\section*{Barrier height and trap density from trap-assisted leakage in SiO$_2$ on 4H-SiC}

\textbf{Question.} Electrons leak from 4H-SiC through near-interface traps in SiO$_2$. The trap current density $J$ at oxide field $E$ was made for this exercise and rounded:

\begin{center}
\begin{tabular}{cc}
$E$ (MV/cm) & $J$ (nA/cm$^2$)\\ \hline
4.0 & 1.6\\
4.5 & 27\\
5.0 & 290\\
5.5 & 1900\\
6.0 & 8600
\end{tabular}
\end{center}

Each $J$ has an independent relative standard error $\sigma$ of 5\%, rounding included. All fields share one relative scale error of standard deviation $\sigma_E$, equal to 2\%. Find the barrier $\phi$ and the density $n_t$ of resonant traps, with their errors.

\textbf{Premises.} Let $q>0$ be the elementary charge and $x$ the distance from the interface. Electrons enter in a narrow energy window, taken as the zero of energy. The oxide band edge is $\phi-qEx$, and the oxide is thicker than $\phi/(qE)$. Tunnelling is elastic, with WKB probabilities and an assumed mass $m$ of 0.42 free-electron masses. Both steps have the same assumed attempt rate $\nu$ of 1 × 10¹³ s$^{-1}$. The density $n_t$ counts traps per volume with levels in the window; it is independent of $x$ and $E$. Injecting states are full, and final states are empty.

\subsection*{(a) Most effective trap depth}

A resonant trap at $x$ lies $\phi_t=\phi-qEx$ below the local oxide band edge. With $w=\phi_t/\phi$, integrating the WKB decay constant before and after the trap gives
\begin{equation}
P_1=e^{-b(1-w^{3/2})},\qquad P_2=e^{-bw^{3/2}},\qquad
b=\frac{B}{E},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.
\end{equation}
In the steady state the trap occupation $f$ obeys $\nu P_1(1-f)=\nu P_2f$. The rate per trap is therefore
\begin{equation}
r=\nu\frac{P_1P_2}{P_1+P_2}
=\frac{\nu e^{-b/2}}{2\cosh\!\left[b\left(w^{3/2}-\tfrac12\right)\right]}.
\end{equation}
It peaks where $w^{3/2}=1/2$, so $\phi_t^*=2^{-2/3}\phi$. There the exponent is $-B/(2E)$, half that of direct tunnelling, for which $P_1P_2=e^{-B/E}$.

\subsection*{(b) Current}

Since $|dx|=\phi\,dw/(qE)$,
\begin{equation}
J=\frac{\nu n_t\phi}{E}e^{-b/2}\int_0^1
\frac{dw}{2\cosh[b(w^{3/2}-1/2)]}.
\end{equation}
For large $b$ the peak dominates. Set $v=b(w^{3/2}-1/2)$. At the peak $dv/dw=\tfrac32 2^{-1/3}b$, and $\int_{-\infty}^{\infty}dv/(2\cosh v)=\pi/2$. Hence
\begin{equation}
J\simeq J_0e^{-B/(2E)},\qquad
J_0=\frac{2^{1/3}\pi\,\nu n_t\phi}{3B}.
\end{equation}
The factors of $E$ cancel in $J_0$, so $\ln J$ is linear in $1/E$ with slope $-B/2$.

\subsection*{(c) Inversion}

Take $E_0$ as 5.0 MV/cm, $z_i=E_0/E_i$ and $y_i=\ln[J_i/(1\ \mathrm{A/cm^2})]$. The line is $y=a-\beta z$, with $\beta=B/(2E_0)$. Equal weights give
\begin{equation}
\beta=-\frac{\sum_i(z_i-\bar z)y_i}{S},\qquad
a=\bar y+\beta\bar z,\qquad S=\sum_i(z_i-\bar z)^2.
\end{equation}
The data yield $\beta=$ 20.71 and $a=$ 5.62. The residuals give $\chi^2=$ 1.8, below its expectation of 3 for three degrees of freedom.

The five currents lie close to a straight line over more than three decades when $J$ is plotted logarithmically against $z=E_0/E$, with $E_0$ fixed at 5.0 MV/cm. The line is the fit $y=a-\beta z$, whose slope gives the barrier and whose intercept then gives the trap density.

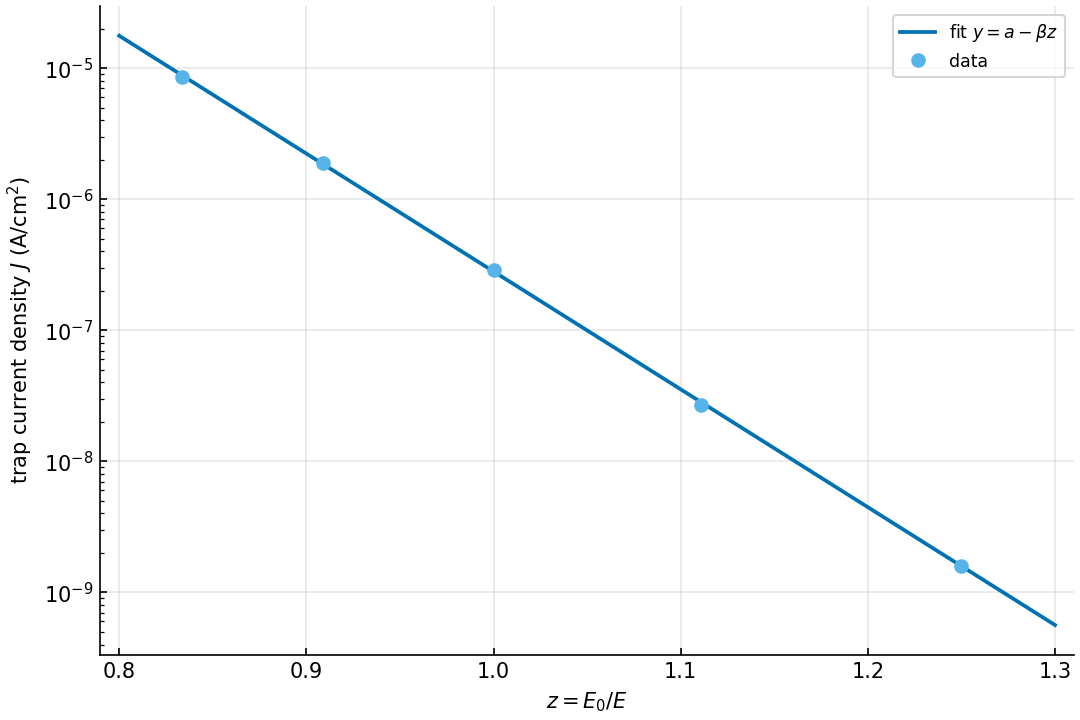

With $B=2\beta E_0$ and $J_0=e^a\ \mathrm{A/cm^2}$,
\begin{equation}
\phi=\left(\frac{9\hbar^2q^2\beta^2E_0^2}{8m}\right)^{1/3},\qquad
n_t=\frac{3BJ_0}{2^{1/3}\pi\nu\phi}.
\end{equation}
Thus $\phi=$ 2.80 eV and $n_t=$ 9.7 × 10¹⁵ cm$^{-3}$. The most effective depth is $\phi_t^*=$ 1.76 eV. At $E_0$ such traps lie at $x^*=(\phi-\phi_t^*)/(qE_0)$, which is 2.07 nm.

Equating the fitted slope magnitude $B/2$ with the direct-tunnelling value $B$ would return $2^{-2/3}\phi$ as the barrier, which is the trap depth $\phi_t^*$.

\subsection*{(d) Errors}

The regression gives $\sigma_\beta=\sigma/\sqrt S=$ 0.15, and the errors of $\bar y$ and $\beta$ are uncorrelated. A common field-scale error leaves every $z_i$ unchanged but rescales $E_0$. Since $\phi\propto(\beta E_0)^{2/3}m^{-1/3}$, to first order at fixed $m$
\begin{equation}
\frac{\sigma_\phi}{\phi}=\frac23
\sqrt{\left(\frac{\sigma_\beta}{\beta}\right)^2+\sigma_E^2}.
\end{equation}
Also $n_t\propto e^a(\beta E_0m)^{1/3}/\nu$. Inserting $\delta a=\delta\bar y+\bar z\,\delta\beta$ gives, at fixed $m$ and $\nu$,
\begin{equation}
\left(\frac{\sigma_n}{n_t}\right)^2=
\sigma^2\left[\frac15+\frac{1}{S}\left(\bar z+\frac{1}{3\beta}\right)^2\right]
+\frac{\sigma_E^2}{9}.
\end{equation}
The standard errors are 0.04 eV for $\phi$ and 16\% for $n_t$. A relative change $\delta m/m$ in the assumed mass shifts $\phi$ by $-\tfrac13\delta m/m$ and $n_t$ by $+\tfrac13\delta m/m$, both relatively. The data fix the product $\nu n_t$, so $n_t$ scales as $1/\nu$.

\subsection*{(e) Check of the large-$b$ step}

Evaluating the integral in (b) numerically at the five fields, with the inferred $\phi$, and fitting the same straight line changes $\beta$ by 0.0025. This is less than a tenth of $\sigma_\beta$. The corresponding change in $\ln n_t$ is less than a tenth of $\sigma_n/n_t$.

\textbf{Answer.} Within the stated model, $\phi=$ 2.80 $\pm$ 0.04 eV and $n_t=$ 9.7 × 10¹⁵ cm$^{-3}$, with a relative standard error of 16\%.